LARGEST CRACK-FREE DEVICE ISLAND ON A STRETCHED SUBSTRATE

A stiff island bonded to a stretched substrate through a soft layer is pulled outward by shear on its lower face. The pull accumulates from the ends towards the middle, so the length of the island sets its largest strain. This guide derives the length below which that strain stays under the fracture strain. At each line marked PREDICT, cover the text below it and write down your answer before you read on.

1. GEOMETRY, SIGNS AND PREMISES

The x axis runs along the stretch direction and the z axis points upward. The island occupies −L/2 < x < L/2 and has thickness h. Beneath it lies a soft interlayer of thickness s, and beneath that the substrate. Tensile strain and tensile stress are positive.

The derivation rests on these premises.

(a) Plane strain. Nothing varies along y, and there is no displacement along y. All forces are counted per unit width along y.

(b) The substrate is stretched uniformly by a strain ε₀ > 0. Its upper face has displacement ε₀x, and the island does not alter this displacement. The origin is the midpoint of the island.

(c) The island is a linear elastic membrane. Its displacement u(x) and axial stress σ(x) are uniform through its thickness, and bending is left out. Its strain is ε = du/dx, and σ = Yε. Here Y is the plane-strain modulus, meaning the ratio of axial stress to axial strain at zero strain along y and zero stress along z.

(d) The interlayer is linear elastic with shear modulus Gs. It carries shear stress but no axial stress, and the slope of its vertical displacement is set to zero. It stays bonded to both neighbours.

(e) The end faces and the top face of the island are free of load. Before stretching, all three parts are free of stress.

(f) The island cracks when its tensile strain reaches the fracture strain εc at any point. The value εc > 0 is a constant that does not depend on L or h.

2. THE PULL OF THE INTERLAYER

PREDICT: At a point x > 0 the substrate has moved by ε₀x and the island by a smaller amount u. In which direction does the interlayer pull the island?

It pulls in the +x direction, towards the substrate point that has moved farther. The size of the pull follows from equilibrium inside the interlayer.

Let τ be the shear stress in the interlayer and v(x, z) its displacement along x. Force balance along x reads

∂(axial stress)/∂x + ∂τ/∂z = 0.

By premise (d) the first term vanishes, so τ does not depend on z. The shear law under the same premise is

τ = Gs ∂v/∂z.

Since τ and Gs do not depend on z, neither does ∂v/∂z, and v is linear in z. It rises from ε₀x at the substrate to u at the island, over the thickness s. Therefore

τ = Gs (u − ε₀x)/s.

The lower face of the island has its outward normal along −z. The force per area that the interlayer exerts on the island along +x is therefore −τ. Call it q:

q(x) = Gs (ε₀x − u)/s.   (1)

For x > 0 and u < ε₀x this is positive, in agreement with the predicted direction.

3. FORCE BALANCE ON A SLICE OF THE ISLAND

Cut a slice of the island between x and x + dx.

PREDICT: Which three forces act on the slice along x, and with which signs?

The material on the right pulls with +hσ(x + dx). The material on the left pulls with −hσ(x). The interlayer contributes q(x) dx. The top face is free by premise (e). In equilibrium the sum is zero:

hσ(x + dx) − hσ(x) + q(x) dx = 0.

Division by dx and the limit dx → 0 give

h dσ/dx + q = 0.   (2)

Where q is positive, the tension falls with increasing x. On the right half of the island it thus falls from the middle towards the free end.

Insert σ = Y du/dx and equation (1) into equation (2):

Yh d²u/dx² = (Gs/s)(u − ε₀x).

Multiply both sides by s/Gs:

ℓ² d²u/dx² = u − ε₀x,  with ℓ = √(Yhs/Gs).   (3)

PREDICT: What is the unit of ℓ?

Y/Gs is a pure number and hs is a length squared, so ℓ is a length. It is called the transfer length.

4. SOLVING FOR THE DISPLACEMENT

The right side of equation (3) suggests a new unknown, the displacement of the island relative to the substrate:

w(x) = u(x) − ε₀x.

The second derivative of ε₀x is zero, so d²w/dx² = d²u/dx², and equation (3) becomes

ℓ² d²w/dx² = w.

This is a linear equation of second order with constant coefficients. Its general solution is

w = A sinh(x/ℓ) + B cosh(x/ℓ).

PREDICT: Which condition at the two ends fixes A and B?

The end faces carry no load, so σ = 0 there, and hence du/dx = 0 at x = ±L/2. Since du/dx = ε₀ + dw/dx, the two conditions are

ε₀ + (A/ℓ) cosh(L/2ℓ) + (B/ℓ) sinh(L/2ℓ) = 0,

ε₀ + (A/ℓ) cosh(L/2ℓ) − (B/ℓ) sinh(L/2ℓ) = 0.

Here L/2ℓ means L/(2ℓ). Subtracting the second condition from the first gives 2(B/ℓ) sinh(L/2ℓ) = 0. Because L > 0, the hyperbolic sine is not zero, so B = 0. Either condition then gives

A = −ε₀ℓ / cosh(L/2ℓ).

The displacement of the island is

u(x) = ε₀x − ε₀ℓ sinh(x/ℓ)/cosh(L/2ℓ).   (4)

Its derivative is the strain:

ε(x) = ε₀ [1 − cosh(x/ℓ)/cosh(L/2ℓ)].   (5)

Set x = ±L/2 in equation (5). The fraction becomes 1 and the strain becomes 0, as the free ends require.

5. WHERE THE STRAIN IS LARGEST

PREDICT: At which x does equation (5) reach its maximum?

The strain is largest where cosh(x/ℓ) is smallest. The hyperbolic cosine has its minimum value 1 at zero argument, so the maximum lies at the midpoint x = 0:

εmax = ε₀ [1 − 1/cosh(L/2ℓ)].   (6)

A separate force balance on the right half of the island tests this result. The tension at the midpoint must balance the total pull on the half between 0 and L/2. From equations (1) and (4) the pull per area is

q(x) = (Gs ε₀ℓ/s) sinh(x/ℓ)/cosh(L/2ℓ).

The integral of sinh(x/ℓ) from 0 to L/2 is ℓ[cosh(L/2ℓ) − 1]. The total pull is therefore

(Gs ε₀ℓ²/s) [1 − 1/cosh(L/2ℓ)].

Since Gs ℓ²/s = Yh, this equals Yh εmax, which is the tension hσ at the midpoint. The two routes agree.

PREDICT: Does εmax rise or fall when the island is made longer?

Differentiate equation (6) with respect to L:

dεmax/dL = (ε₀/2ℓ) sinh(L/2ℓ)/cosh²(L/2ℓ).

This is positive for every L > 0, so a longer island has a larger peak strain. As L → 0, εmax → 0. As L → ∞, εmax → ε₀. For finite L the peak strain stays below ε₀.

6. FROM PEAK STRAIN TO LARGEST LENGTH

Two cases follow from the last statement.

Case ε₀ ≤ εc. Then εmax < ε₀ ≤ εc for every finite L. The criterion sets no upper limit on the length.

Case ε₀ > εc. The peak strain rises continuously from 0 towards ε₀ and passes through εc at one length. To find that length, define the ratio

r = εc/ε₀,  0 < r < 1.

By premise (f) the island stays free of cracks if εmax < εc. Dividing by ε₀ gives

1 − 1/cosh(L/2ℓ) < r.

Rearrange:

1/cosh(L/2ℓ) > 1 − r.

PREDICT: What happens to the inequality sign when you take the reciprocal of both sides?

Both sides are positive because r < 1, so the reciprocal reverses the sign:

cosh(L/2ℓ) < 1/(1 − r).

The right side exceeds 1 because r > 0, so its inverse hyperbolic cosine is real and positive. For positive arguments the hyperbolic cosine increases, and the inverse function preserves the order:

L/2ℓ < arccosh[1/(1 − r)].

Multiplication by 2ℓ gives the result:

L < Lc,  Lc = 2ℓ arccosh[1/(1 − εc/ε₀)],  ℓ = √(Yhs/Gs),  ε₀ > εc.   (7)

At L = Lc the peak strain equals εc, and by premise (f) the island cracks. Lc is therefore the upper bound of the crack-free lengths and is not itself one of them.

7. READING THE RESULT

A form with a logarithm. For c ≥ 1, arccosh c = ln[c + √(c² − 1)]. With c = 1/(1 − r),

c² − 1 = [1 − (1 − r)²]/(1 − r)² = r(2 − r)/(1 − r)².

Hence

Lc = 2ℓ ln{[1 + √(r(2 − r))]/(1 − r)}.   (8)

PREDICT: What does Lc do when ε₀ comes down towards εc?

Then r → 1 and 1/(1 − r) grows without bound, so Lc → ∞. This joins the case ε₀ ≤ εc, in which there is no upper limit.

PREDICT: What is the leading form of Lc when ε₀ is much larger than εc?

Now r is small, and so is y = Lc/2ℓ. The expansion cosh y = 1 + y²/2 + … gives 1 − 1/cosh y = y²/2 + …, and this must equal r. To leading order y = √(2r), so

Lc → 2ℓ √(2εc/ε₀)  as εc/ε₀ → 0.   (9)

In this limit, a substrate strain four times as large halves the permitted length.

PREDICT: The island is made four times as thick, with Y, s, Gs, ε₀ and εc unchanged. What happens to Lc?

Equation (7) contains h through ℓ alone, and ℓ is proportional to √h. The permitted length doubles. A fourfold interlayer thickness s has the same effect, because h and s enter as a product. A fourfold shear modulus Gs halves the permitted length.

8. THE SHEAR THAT THE INTERLAYER MUST BEAR

Premise (d) uses a linear shear law, so a design needs the largest shear strain in the interlayer. The magnitude of the shear strain is |u − ε₀x|/s. By equation (4) this equals

(ε₀ℓ/s) |sinh(x/ℓ)|/cosh(L/2ℓ).

PREDICT: Where is the shear strain largest?

|sinh(x/ℓ)| grows with |x|, so the largest value lies under the ends of the island:

γend = (ε₀ℓ/s) tanh(L/2ℓ).

At the limiting length, cosh(Lc/2ℓ) = 1/(1 − r). The identity tanh² y = 1 − 1/cosh² y then gives tanh(Lc/2ℓ) = √[1 − (1 − r)²] = √[r(2 − r)]. With r = εc/ε₀ this becomes

γend = (ℓ/s) √[εc(2ε₀ − εc)]  at L = Lc.   (10)

The hyperbolic tangent increases with its argument, so every shorter island on the same layers has a smaller γend.

9. NUMERICAL ILLUSTRATION: A NITRIDE ISLAND ON A SILICONE INTERLAYER

Consider a model of a silicon nitride island on a silicone interlayer. The island has thickness h = 50 nm, and the interlayer has thickness s = 0.2 mm. The substrate is stretched by ε₀ = 1.5 %.

Three parameters are assumed: the plane-strain modulus of the island, Y = 200 GPa; its fracture strain, εc = 0.5 %; and the shear modulus of the interlayer, Gs = 1 MPa. The lengths and strains below are therefore results of the model.

Step 1: the transfer length.

ℓ = √(Yhs/Gs) = 1.41 mm.

Step 2: the strain ratio and its inverse hyperbolic cosine.

r = εc/ε₀ = 0.333,

1/(1 − r) = 1.50,

arccosh[1/(1 − r)] = 0.962.

Step 3: the limiting length.

Lc = 2ℓ arccosh[1/(1 − r)] = 2.72 mm.

PREDICT: Two islands are drawn with lengths of 2 mm and 4 mm. Which of them survives the stretch?

Equation (6) gives a peak strain of 0.310 % for the island of 2 mm. This lies below εc, so the island stays free of cracks. For the island of 4 mm, equation (6) gives 0.811 %. This exceeds εc, so the island cracks. The comparison of each length with Lc gives the same verdicts.

The curve for the smallest stretch levels off below the fracture strain, while the other two cross it, the one for the largest stretch at the shorter length. Each curve is the peak strain of equation (6) against the island length for one substrate strain ε₀, with the transfer length held at ℓ = 1.41 mm and the fracture strain at εc = 0.5 %. Each crossing marks the limiting length Lc for that stretch.

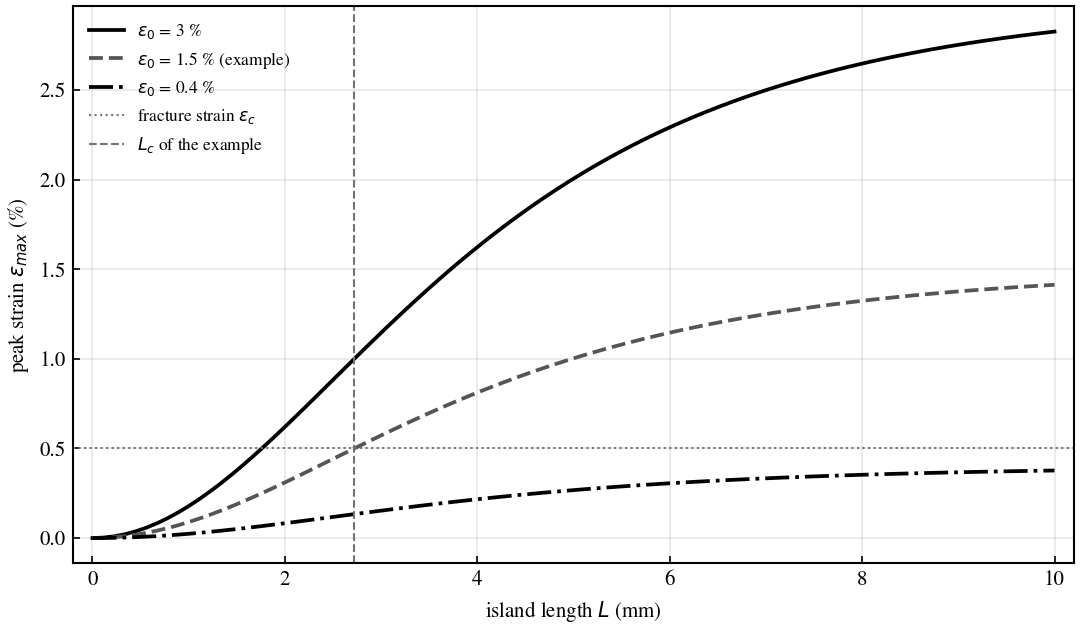

Step 4: the shear in the interlayer.

At L = Lc, equation (10) gives γend = 0.0791. The linear shear law is thus used at shear strains below one tenth for every crack-free island length in this model.

With these layers and this stretch, the model island must be shorter than 2.72 mm along the stretch direction.